# Asymmetric cost of a dead-time error

## Premises and conventions

A half-bridge connects an ideal source $V$ to a load. Each of its two positions holds a MOSFET and an external antiparallel diode. The node voltage $v$ is measured from the negative rail.

1. The load draws a constant current $I>0$ out of the node and returns it to the negative rail. Stray inductance is zero.
2. Each position has a constant capacitance $C$, MOSFET and diode together, over the whole range of $v$ used here.
3. A channel that is off carries no current. A diode carries no current below the forward voltage $V_\mathrm{sd}$, and holds $V_\mathrm{sd}$ at any forward current. It stores no charge. $0<V_\mathrm{sd}\le V$.
4. The upper channel conducts before $t=0$, so $v=V$. It opens instantly at $t=0$.
5. The lower channel turns on at $t_\mathrm{on}$. It brings $v$ monotonically to zero in a time that tends to zero, and is lossless afterwards.

The **cost** $W$ is the heat released in the half-bridge from $t=0$ until $v$ has settled at zero.

## Step 1: node voltage during the dead time

The upper capacitor feeds the node with $C\,d(V-v)/dt=-C\dot v$. The lower capacitor takes $C\dot v$ from it. With $i_D$ the current that the lower diode feeds into the node, Kirchhoff's current law gives

$$-C\dot v+i_D=C\dot v+I\quad\Rightarrow\quad 2C\dot v=-I+i_D .$$

While the diode is off,

$$v(t)=V-\frac{It}{2C}.$$

The node reaches zero at

$$t_0=\frac{2CV}{I}.$$

The lower diode does not conduct yet, because its forward voltage is $-v=0$. The node continues below zero until $v=-V_\mathrm{sd}$, which takes a further time

$$\tau=\frac{2CV_\mathrm{sd}}{I}.$$

From then on $\dot v=0$ and $i_D=I$. The upper diode stays off throughout, since $v\le V$.

Write the timing error as $\delta=t_\mathrm{on}-t_0$, negative for early and positive for late turn-on. The node voltage just before turn-on is

$$v_\mathrm{on}(\delta)=\begin{cases}-\dfrac{I\delta}{2C}, & -t_0\le\delta\le\tau\\[2mm] -V_\mathrm{sd}, & \delta\ge\tau .\end{cases}$$

## Step 2: energy balance

The start is $v=V$, the end is $v=0$.

- **Source.** Its current flows through the upper capacitor, whose voltage goes from $0$ to $V$. The net charge is $CV$, the energy supplied $CV^2$.
- **Storage.** The upper capacitor gains $CV^2/2$, the lower one loses $CV^2/2$. The net change is zero.
- **Load.** It receives $I\int_0^{t_\mathrm{on}}v\,dt$. The turn-on transition adds nothing, because $v$ is bounded and the duration tends to zero.

The heat is what remains:

$$W=CV^2-I\int_0^{t_\mathrm{on}}v\,dt .$$

Up to $t_0$ the integral is a triangle, $Vt_0/2=CV^2/I$, which cancels the first term. Hence

$$W(\delta)=-I\int_0^{\delta}v_\mathrm{on}(\delta')\,d\delta',\qquad \frac{dW}{d\delta}=-I\,v_\mathrm{on}(\delta).$$

$W(0)=0$. The slope is negative for $\delta<0$ and positive for $\delta>0$, so $t_0$ is the ideal dead time.

## Step 3: early and late cost

Let $d\ge0$ be the size of the error.

**Early**, $\delta=-d$ with $d\le t_0$:

$$W_\mathrm{early}(d)=\frac{I^2d^2}{4C}.$$

**Late**, $\delta=+d$. For $d\le\tau$ the same linear voltage law holds, so

$$W_\mathrm{late}(d)=\frac{I^2d^2}{4C}\qquad(d\le\tau).$$

For $d\ge\tau$, add the diode interval to the value at $\tau$, which is $I^2\tau^2/(4C)=CV_\mathrm{sd}^2$:

$$W_\mathrm{late}(d)=CV_\mathrm{sd}^2+IV_\mathrm{sd}(d-\tau)=IV_\mathrm{sd}d-CV_\mathrm{sd}^2\qquad(d\ge\tau).$$

The last form uses $IV_\mathrm{sd}\tau=2CV_\mathrm{sd}^2$.

## Step 4: where the heat appears

The diode releases $IV_\mathrm{sd}(\delta-\tau)$ when $\delta>\tau$, and nothing otherwise. Subtracting this from $W$ leaves $Cv_\mathrm{on}^2$ in every case. This is the heat in the lower channel.

Check: let the channel be a resistor $R<V_\mathrm{sd}/I$, and count $t'$ from turn-on. Then $2C\dot v=-I-v/R$, with the solution

$$v=(v_\mathrm{on}+IR)\,e^{-t'/(2RC)}-IR .$$

This runs monotonically from $v_\mathrm{on}$ to $-IR$, so the diode carries no current. The heat up to a fixed time $T$ is

$$\int_0^T\frac{v^2}{R}\,dt'=C(v_\mathrm{on}+IR)^2\left(1-e^{-T/(RC)}\right)-4CIR(v_\mathrm{on}+IR)\left(1-e^{-T/(2RC)}\right)+I^2RT .$$

For $R\to0$ it tends to $Cv_\mathrm{on}^2$, as required. Both capacitors contribute, hence $C$ and not $C/2$.

## Step 5: comparison

Subtract the two costs and complete the square:

$$W_\mathrm{early}(d)-W_\mathrm{late}(d)=\begin{cases}0, & d\le\tau\\[1mm] \dfrac{I^2(d-\tau)^2}{4C}, & \tau\le d\le t_0 .\end{cases}$$

**Result.** Early and late errors of equal size cost the same up to $d=\tau=2CV_\mathrm{sd}/I$. Beyond $\tau$, and up to $d=t_0$, the early error costs more.

With $x=d/\tau\ge1$ the ratio is

$$\frac{W_\mathrm{early}}{W_\mathrm{late}}=\frac{x^2}{2x-1},\qquad \frac{d}{dx}\,\frac{x^2}{2x-1}=\frac{2x(x-1)}{(2x-1)^2}\ge0 .$$

The asymmetry grows with the error: the early cost is quadratic, the late cost linear. At $x=2$ the ratio is $4/3$.

## Step 6: consequence for the set point

Let the dead time be set to $t_0+b$, and let timing scatter produce the errors $b-s$ and $b+s$ with equal probability. Take $\tau<s\le t_0$ and $b-s\ge-t_0$. The mean cost is

$$M(b)=\tfrac12\left[W(b-s)+W(b+s)\right].$$

$v_\mathrm{on}$ never increases with $\delta$, so $dW/d\delta$ never decreases. $W$ and $M$ are therefore convex, and a stationary point of $M$ is a minimum. Stationarity requires

$$v_\mathrm{on}(b-s)=-v_\mathrm{on}(b+s).$$

If $b+s<\tau$, both voltages follow the linear law and $b=0$. This gives $s<\tau$, a contradiction. So $v_\mathrm{on}(b+s)=-V_\mathrm{sd}$ and $v_\mathrm{on}(b-s)=V_\mathrm{sd}$, which means $b-s=-\tau$:

$$b_\mathrm{opt}=s-\tau .$$

The set point moves late until the earlier of the two turn-ons is early by $\tau$. The mean cost there is

$$M(b_\mathrm{opt})=\tfrac12\left[CV_\mathrm{sd}^2+IV_\mathrm{sd}(2s-\tau)-CV_\mathrm{sd}^2\right]=IV_\mathrm{sd}s-CV_\mathrm{sd}^2=W_\mathrm{late}(s).$$

## Numerical illustration

Model half-bridge with $\mathrm{Ga_2O_3}$ MOSFETs and external SiC diodes at $V=$ 300 V and $I=$ 3 A. Assumed parameters: $C=$ 100 pF per position and $V_\mathrm{sd}=$ 1.5 V. The timing error is $d=$ 5 ns. The results are those of the model.

| Quantity | Value |
|---|---|
| ideal dead time $t_0$ | 20 ns |
| limit of equal cost $\tau$ | 0.100 ns |
| early cost $W_\mathrm{early}(d)$ | 562 nJ |
| late cost $W_\mathrm{late}(d)$ | 22.3 nJ |
| ratio early to late | 25.3 |

Here $\tau<d<t_0$, so the linear branch of the late cost applies.

From what size of error does it matter whether the turn-on is early or late? The plot shows both costs against $d$ up to $t_0$, with $V=$ 300 V, $I=$ 3 A, $C=$ 100 pF and $V_\mathrm{sd}=$ 1.5 V held fixed. The curves coincide up to $\tau=$ 0.100 ns and then separate, the early cost staying quadratic while the late cost becomes linear.

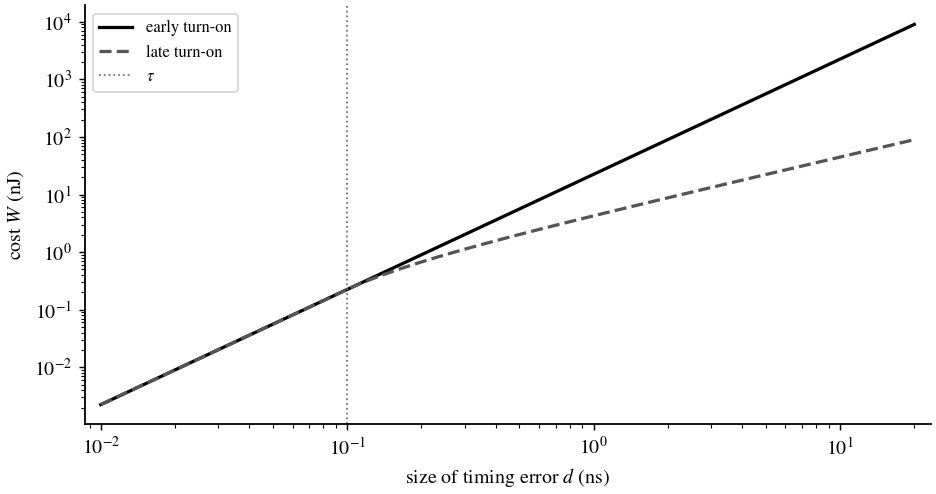

For scatter of the same size, $s=d$, the best set point is $b_\mathrm{opt}=$ 4.90 ns later than $t_0$. It lowers the mean cost per transition from 292 nJ at $b=0$ to 22.3 nJ.